Dear colleague,

The slope of your vapour-pressure plot for an associating alkyl is a composition-weighted enthalpy. Take ideal monomer (1) and dimer (2) vapours in equilibrium with one pure condensed phase whose Gibbs energy is independent of pressure. Let $H_i>0$ be the enthalpy to form a mole of vapour $i$ from that phase, and $D=-H_{\rm dim}$ the dissociation enthalpy per mole of dimer, so that $H_2=2H_1+H_{\rm dim}$. The Gibbs–Helmholtz relation gives $dp_i/d(1/T)=-p_iH_i/R$. Summing, with $p=p_1+p_2$ and $y_i=p_i/p$,

$$H_{\rm app}\equiv-R\frac{d\ln p}{d(1/T)}=y_1H_1+y_2H_2 .$$

**Dimensionless groups.** Put $\Delta=H_1-H_2=(D-H_2)/2$. Two ratios, $r=p_1/p_2$ and $\delta=\Delta/H_2$, fix the scaled slope:

$$\frac{H_{\rm app}}{H_2}=1+\delta\,\frac{r}{1+r}.$$

Now take constant enthalpies, a standard dissociation entropy $S$, and a temperature $T_0$ at which $p_2$ equals the standard pressure $p^\circ$. Then $p_1^2/p_2=p^\circ e^{S/R-D/RT}$ and $p_2=p^\circ e^{-(H_2/R)(1/T-1/T_0)}$, whence

$$u\equiv\ln r=\frac{S-H_2/T_0}{2R}-\frac{\Delta}{RT}.$$

**Composition.** Expanding $y_1=r/(1+r)$ gives three regimes:

- Dimer-rich, $r\ll1$: $H_{\rm app}=H_2+\Delta(r-r^2+\dots)$.
- Crossover, $|u|\ll1$: $H_{\rm app}=(H_1+H_2)/2+\Delta(u/4-u^3/48+\dots)$.
- Monomer-rich, $r\gg1$: $H_{\rm app}=H_1-\Delta(r^{-1}-r^{-2}+\dots)$.

The crossover lies at $T_\times=2\Delta/(S-H_2/T_0)$, provided this is positive.

**Enthalpy contrast.** Since $dy_1/du=y_1y_2$,

$$\frac{dH_{\rm app}}{dT}=\frac{y_1y_2\Delta^2}{RT^2}\ge0 .$$

For small $\delta$ at given $r$, the offset from $H_2$ is first order and the drift second order. At $D=H_2$ the plot is straight whatever the monomer fraction, so straightness does not prove a single species. The term $y_1H_1$ overtakes $y_2H_2$ at $r=1/(1+\delta)$. For large $\delta$ this is $\delta^{-1}-\delta^{-2}+\dots$, so a minority monomer can dominate the slope.

**Measuring window.** A chord between $T_a$ and $T_b$ averages $H_{\rm app}$ over $1/T$, hence over $u$. With $w=\ln(r_b/r_a)$,

$$H_{\rm chord}=H_2+\frac{\Delta}{w}\ln\frac{1+r_b}{1+r_a}.$$

For small $|w|$, expansion about the midpoint $u_m$, where $H_{\rm app}$ and $y_i$ are evaluated, gives

$$H_{\rm chord}=H_{\rm app}+\frac{\Delta w^2}{24}\,y_1y_2(y_2-y_1)+\dots$$

For large $|w|$ at fixed $u_m$, the chord tends to $(H_1+H_2)/2$, with leading correction $\Delta u_m/|w|$.

**Numbers.** For a model of liquid trimethylaluminium, assume $H_2$ = 40 kJ/mol, $D$ = 85 kJ/mol, $S$ = 180 J/(mol K) and $T_0$ = 400 K, with $p^\circ$ = 1 bar. The results below belong to this model, which has $\Delta$ = 22.5 kJ/mol and $\delta$ = 0.562.

| $T$ (°C) | $p$ (bar) | $y_1$ | $H_{\rm app}$ (kJ/mol) |
|---|---|---|---|
| 80 | 0.215 | 0.0546 | 41.2 |
| 100 | 0.458 | 0.0801 | 41.8 |
| 120 | 0.913 | 0.112 | 42.5 |

The window is dimer-rich throughout. Extrapolated, the model puts equal slope contributions at 515 K and equal mole fractions at 562 K, both above it.

The rising monomer term $y_1H_1$ crosses the falling dimer term $y_2H_2$ while the monomer is still in the minority, at $y_1$ = 0.39. Both are plotted against $T$ with their sum $H_{\rm app}$, holding $S$, $T_0$, $H_2$ = 40 kJ/mol and $H_1$ = 62.5 kJ/mol fixed. The sum climbs from near $H_2$ towards $H_1$ and is halfway there at $T_\times$; the three tabulated points lie at the foot of this rise.

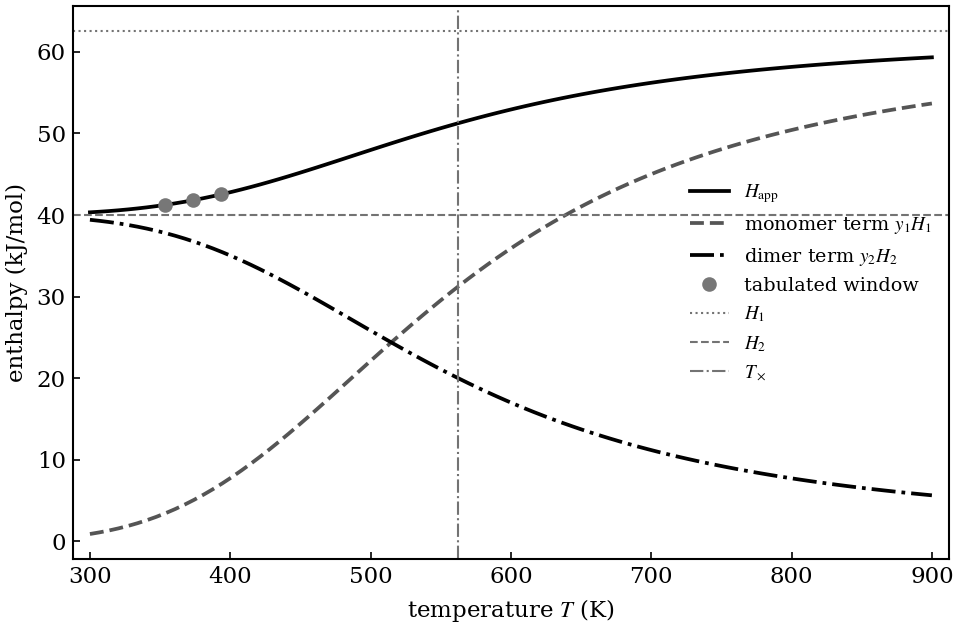

Across the window $w$ = 0.780, and the chord gives 41.8 kJ/mol. The finite-width term contributes 0.035 kJ/mol, against a midpoint monomer offset of 1.8 kJ/mol. Narrowing the window about its midpoint therefore leaves most of the 4.5% error you would make by reading the chord as $H_2$.

For delivery, counting the saturated vapour as pure dimer overstates its aluminium content by the fraction $2p/(p_1+2p_2)-1=r/(2+r)$. This grows from 2.8% at the cold end to 5.9% at the hot end.